Rise time of an ideally bootstrapped output transistor

The output transistor is n-channel. Its drain sits at the supply VDD > 0, its source is the output node, and a constant load capacitance C connects the output to ground. The output is held at 0 until t = 0 and then released. Nothing else draws current from it.

Symbols
Vout: output voltage
y = VDD − Vout: error at a given moment, equal to the drain-source voltage
x: error at which the rise counts as finished
VG: gate voltage
VT: threshold voltage, constant and positive
u = VG − Vout − VT: overdrive
k = μ·c·W/L: transconductance parameter, with mobility μ, gate capacitance per area c, channel width W and channel length L

With this convention the saturation current is k·u²/2. The current is taken to follow the momentary terminal voltages. The final formula is for 0 < x < u < VDD.

PROBLEM 1. Current at a given error

Find the current I that the transistor delivers at overdrive u and error y. Use the gradual-channel approximation with constant mobility.

Solution
Let s be the distance from the source and V(s) the channel potential relative to the source. The mobile charge per area has magnitude c·(u − V), and the carriers drift at speed μ·dV/ds. The current is therefore

I = W·μ·c·(u − V)·dV/ds.

In the quasi-static state I is the same at every s. Integrate over s from 0 to L, which takes V from 0 to y:

I·L = W·μ·c·∫₀^y (u − V) dV
I = k·(u·y − y²/2) for 0 ≤ y ≤ u (linear regime).

At y = u the mobile charge at the drain end reaches zero. For larger y the model lets the excess voltage drop across a pinched-off region whose length is ignored against L. The current then keeps the value it has at y = u:

I = k·u²/2 for y ≥ u (saturation).

The slope dI/dy = k·(u − y) vanishes at y = u, so the two pieces join in value and in slope.

PROBLEM 2. The same transistor with a fixed gate

Tie the gate to VDD, with VDD > VT. Which errors can the output reach?

Solution
The overdrive now shrinks as the output rises. Call it w(t) = VDD − VT − Vout. Since y = w + VT is larger than w, the transistor stays in saturation, and

C·dVout/dt = k·w²/2, hence dw/dt = −(k/(2C))·w².

With w₀ = VDD − VT at t = 0, separation of variables gives

w(t) = w₀/(1 + k·w₀·t/(2C)).

This is positive at every finite time and tends to zero. The error y = VT + w therefore stays above VT, and a target x ≤ VT is not reached in finite time. The transistor conducts only while VG > Vout + VT, and Vout + VT exceeds VDD once y < VT. To bring the error below VT, the gate therefore has to go above VDD.

PROBLEM 3. What the bootstrap capacitor does

Before t = 0 the gate is charged to V₀ while the output is at 0. The gate is then isolated. A constant capacitance Cb connects it to the output, and a constant parasitic capacitance Cp connects it to ground. Cb includes the transistor's own gate-source capacitance. Find the overdrive during the rise and the extra load on the output.

Solution
The charge on the isolated gate node is conserved:

Cb·(VG − Vout) + Cp·VG = (Cb + Cp)·V₀.

Solve for the gate voltage:

VG = V₀ + Vout·Cb/(Cb + Cp).

The overdrive is then

VG − Vout − VT = V₀ − VT − Vout·Cp/(Cb + Cp).

The output also has to charge its side of Cb. That charge is

Cb·(Vout − VG) + Cb·V₀ = Vout·Cb·Cp/(Cb + Cp),

so the bootstrap network loads the output like Cb and Cp in series.

The ideal bootstrap is the limit Cp → 0 at fixed Cb. Both correction terms vanish in it. The overdrive keeps its starting value u = V₀ − VT, and the load is C alone. These are the two premises of the next problems.

PROBLEM 4. The slew

The overdrive is constant and u < VDD. How long does the transistor stay in saturation?

Solution
At t = 0 the error is y = VDD, which is larger than u, so the transistor starts in saturation. Its current is constant there, and the output rises along a straight line:

dVout/dt = k·u²/(2C).

Saturation ends when y = u, that is, at Vout = VDD − u. The slew takes

t₁ = (VDD − u)/(k·u²/(2C)) = 2C·(VDD − u)/(k·u²).

PROBLEM 5. The settling

How long does the error then take to fall from u to x? What is the waveform?

Solution
In the linear regime the load equation C·dVout/dt = I becomes

dy/dt = −(k/C)·(u·y − y²/2).

Separate the variables and integrate from y = u down to y = x:

t₂ = (C/k)·∫ₓ^u dy/(u·y − y²/2).

Partial fractions give

1/(u·y − y²/2) = (1/u)·[1/y + 1/(2u − y)],

whose antiderivative is (1/u)·ln(y/(2u − y)). At the upper limit y = u the logarithm is ln 1 = 0. The lower limit leaves

t₂ = (C/(k·u))·ln((2u − x)/x).

For the waveform, let t′ be the time since the end of the slew and replace x by y(t′):

(2u − y)/y = exp(k·u·t′/C)
y(t′) = 2u/(1 + exp(k·u·t′/C)).

At t′ = 0 this gives y = u, which matches the end of the slew. At late times y approaches 2u·exp(−k·u·t′/C), an exponential with time constant C/(k·u).

PROBLEM 6. The rise time and its two levers

Add the two parts. Then find how the rise time responds to a larger overdrive and to a halved error target.

Solution
The rise time from zero to the remaining error x is

t = 2C·(VDD − u)/(k·u²) + (C/(k·u))·ln((2u − x)/x).

The first term is the constant-current slew, the second the settling in the linear regime.

Overdrive. Both terms together are one integral over the error:

t = C·∫ₓ^VDD dy/I(y, u).

At fixed y, the derivative ∂I/∂u equals k·y in the linear regime and k·u in saturation. Both are positive. A larger u raises the current at every error and so shortens the rise. For a given time limit there is therefore at most one overdrive between x and VDD that meets it exactly.

Error target. Replacing x by x/2 leaves the slew unchanged and turns the logarithm into ln((4u − x)/x). The added time is

Δt = (C/(k·u))·ln((4u − x)/(2u − x)).

The argument equals 2 + x/(2u − x), so each halving costs more than (C/(k·u))·ln 2 and approaches that value as x → 0.

PROBLEM 7. A printed organic driver for an electronic-paper label

A model driver uses a p-channel organic transistor to pull a label line from 0 to −VDD. Its data are:

Supply magnitude VDD: 20 V
Overdrive magnitude u: 8 V
Allowed remaining error x: 0.2 V
Channel width W: 2 mm
Channel length L: 20 µm
Time available for the rise: 0.25 ms
Assumed hole mobility μ: 0.5 cm²/(V·s)
Assumed gate capacitance per area c: 10 nF/cm²
Assumed threshold magnitude |VT|: 2 V
Assumed line capacitance C: 200 pF

(a) Can the gate be tied to −VDD?
(b) Does the driver finish in time?
(c) If not, which width would do at the same overdrive, and which overdrive at the same width?
(d) What gate voltages does the original design need?

Solution
For a p-channel transistor, reverse the sign of every voltage and current and replace electrons by holes. The equations above then hold unchanged for the magnitudes, with |VT| in place of VT. "Rise" now means the growth of |Vout|.

(a) With its gate tied to −VDD, the transistor would leave an error above |VT| = 2 V (Problem 2). The target of 0.2 V is smaller, so a fixed gate at the rail fails. The driver is therefore given the ideal bootstrap of Problem 3.

(b) The transconductance parameter is

k = μ·c·W/L = 500 nA/V².

The conditions x < u < VDD are met, so the formula applies:

Slew: t₁ = 0.150 ms
Time constant: C/(k·u) = 0.0500 ms
Settling: t₂ = 0.218 ms
Total: t = 0.368 ms

The total exceeds the available 0.25 ms, so the driver is too slow. Settling takes longer than the slew, although it covers the smaller part of the voltage swing. Halving the allowed error would add another 0.0350 ms.

(c) At fixed u and C, both terms of t are proportional to 1/k and hence to 1/W. The width that just meets the limit is

W′ = W·t/(available time) = 2.95 mm.

This takes C as independent of the transistor's width.

At the original width, set t(u) equal to the available time and solve numerically for u. The result is

u′ = 10.4 V.

It lies between x and VDD, so by Problem 6 it is the one solution in that range.

Solving t(u) for the available time is shown here as a plot of the rise time and its two parts against the overdrive magnitude, with VDD = 20 V, x = 0.2 V, C = 200 pF and k = 500 nA/V² held fixed. The total falls steadily and meets the limit of 0.25 ms at u′ = 10.4 V. The slew is the longer part at the smallest overdrives shown, but it shrinks faster than the settling, which dominates at u′.

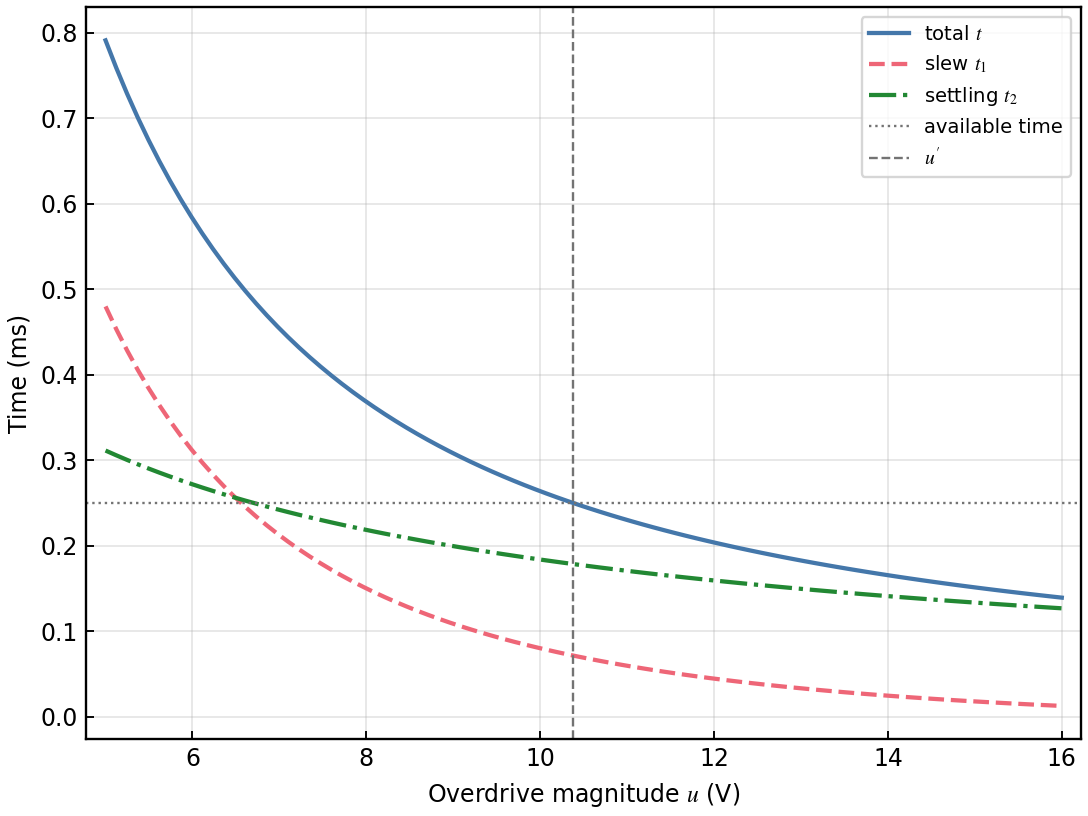

(d) In the original design the gate must be precharged to −(|VT| + u) = −10 V while the line is at 0. This lies within the supply range. As the line moves, the gate follows it by the same amount. When the error has fallen to x, the gate stands at

−(VDD − x + |VT| + u) = −29.8 V,

which lies beyond the supply rail. The gate-source voltage keeps its precharged value throughout. With the larger overdrive u′ the precharge becomes −12.4 V, still within the supply range.

For this model driver, either the wider channel or the larger precharge brings the line to within 0.2 V of the rail in 0.25 ms.